Z_eff AND WEAK POSITRON BINDING: A CONTACT-DENSITY TRAP

CONVENTIONS
- Z_eff = electron-positron contact density in the scattering state whose incident wave is a plane wave of unit amplitude. No distortion: Z_eff = Z.
- Spin-averaged two-photon rate in a gas of atom density n: π r₀² c n Z_eff, with r₀ = α²a₀. Bound state: π r₀² c × (contact density of the normalised state).
- s wave, fixed nucleus, k cot δ = −κ, scattering length 1/κ. κ > 0: bound state, ε = ħ²κ²/(2m). κ < 0: virtual state.
- Outer positron function ψ(r) used down to r → 0 (zero-range premise). F = contact density / lim |rψ|², taken independent of energy.

MODEL ATOMS (no data for real Be or Mg enter)
- Be-like: assumed ε = 0.1 eV, assumed contact radius R = 3 a₀.
- Mg-like: assumed ε = 0.5 eV, assumed R = 4 a₀.
- Contact occurs in a thin shell at distance R from the nucleus. There Ψ = A·G(r₁₂), where r₁₂ is the electron-positron distance and A is smooth and independent of the angle θ between the two position vectors.
- Assumed G = 1 − r₁₂/(2a₀) + b r₁₂² + d r₁₂⁴, with b and d constants.
- F = F₁ G(0)², assumed F₁ = 0.66 a₀⁻² for both atoms.

WRONG ATTEMPT (the answer in W5 is wrong)
W1. Outside, ψ = e^(iδ) sin(kr+δ)/(kr). As r → 0, |rψ|² → sin²δ/k² = 1/(κ²+k²). So Z_eff = F/(κ²+k²).
W2. Bound: ψ = √(κ/2π) e^(−κr)/r, so |rψ|² → κ/(2π). Rate = π r₀² c Fκ/(2π).
W3. Take a trial function Ψ_L: Ψ expanded in P_l(cos θ) and cut at L = 6. Phase and binding energy are stationary, so their errors are of second order in Ψ_L − Ψ. Accept κ.
W4. The function is good for the phase, so it is good for F too. Read off G_L(0) = 0.785 (Be-like) and 0.713 (Mg-like).
W5. F = F₁ G_L(0)² = 0.406 and 0.335 a₀⁻². Bound-state rates: 2.80 × 10⁸ s⁻¹ and 5.16 × 10⁸ s⁻¹.

SYMPTOM
- Near coalescence, in atomic units, the terms −(2/r₁₂)Ψ′ − Ψ/r₁₂ must cancel. Hence Ψ′/Ψ = −1/2 at r₁₂ = 0.
- At equal radii R, cos θ = 1 − r₁₂²/(2R²). A finite sum of P_l is a polynomial in r₁₂², so its slope at r₁₂ = 0 is zero.
- Ψ_L therefore misses the cusp at every finite L.

FAULTY LINE: W4
Stationarity protects the phase and the energy. The contact density is not stationary, so its error is of first order in Ψ_L − Ψ. W1 to W3 stand.

MENDED DERIVATION
M1. At equal radii, r₁₂/R = Σ p_l P_l(cos θ), with p_l = 1/(2l+3) − 1/(2l−1).
M2. At contact P_l(1) = 1, and the sum over l ≤ L telescopes to 1/(2L+1) + 1/(2L+3). The full sum is 0.
M3. The powers r₁₂² and r₁₂⁴ contain l ≤ 2, so L ≥ 2 keeps them whole, and they vanish at contact. Therefore
G_L(0) = 1 − (R/2a₀)[1/(2L+1) + 1/(2L+3)].
The loss falls as 1/L.
M4. Why the phase hides this: let λ = l+½ ≫ 1 and s = difference of the two radii. Term l of −r₁₂/(2a₀) is g P_l, with
g = C(1+λ|s|/R) e^(−λ|s|/R), C = R/(2λ²a₀).
Its kinetic form is ∫ds [(dg/ds)² + λ²g²/R²] = 3λC²/R. The angular norm adds a factor 1/λ, giving λ⁻⁴. The Coulomb term at distances R/λ is lower by one power of λ. Summed over l > L, the phase error falls as L⁻³.
M5. Add the missing tail of M3 to G_L(0), or keep r₁₂ explicitly in the trial function. Either way G(0) = 1 and F = F₁.
M6. Result:
Z_eff = F/(κ²+k²), bound-state rate = π r₀² c Fκ/(2π), F = 0.66 a₀⁻².
Z_eff has the same form for a virtual state. The bound-state rate is linear in √ε.

SIZE OF THE ERROR
Z_eff is taken at positron energy 0.025 eV.

Be-like, κ = 0.0857 a₀⁻¹:
- Z_eff: wrong 44.2, mended 71.8
- rate: wrong 2.80 × 10⁸ s⁻¹, mended 4.55 × 10⁸ s⁻¹
- shortfall: 38.4 %

Mg-like, κ = 0.192 a₀⁻¹:
- Z_eff: wrong 8.69, mended 17.1
- rate: wrong 5.16 × 10⁸ s⁻¹, mended 1.02 × 10⁹ s⁻¹
- shortfall: 49.2 %

Both columns use the same κ, so the whole shortfall is contact error. It is larger for the Mg-like atom because the lost amplitude grows with R.

The shortfall of the contact density, 1 − G_L(0)², is plotted against the cut-off L at fixed contact radii R = 3 a₀ (Be-like) and R = 4 a₀ (Mg-like); only integer L has meaning, and the curves join these values. It falls slowly with L for both atoms, and the Mg-like curve stays above the Be-like one. At the marked cut L = 6 of the wrong attempt, both are still far from zero.

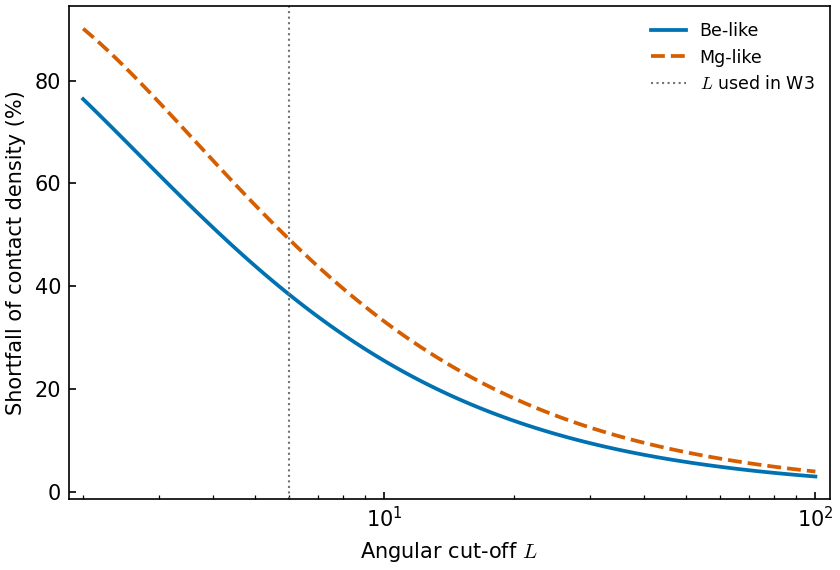

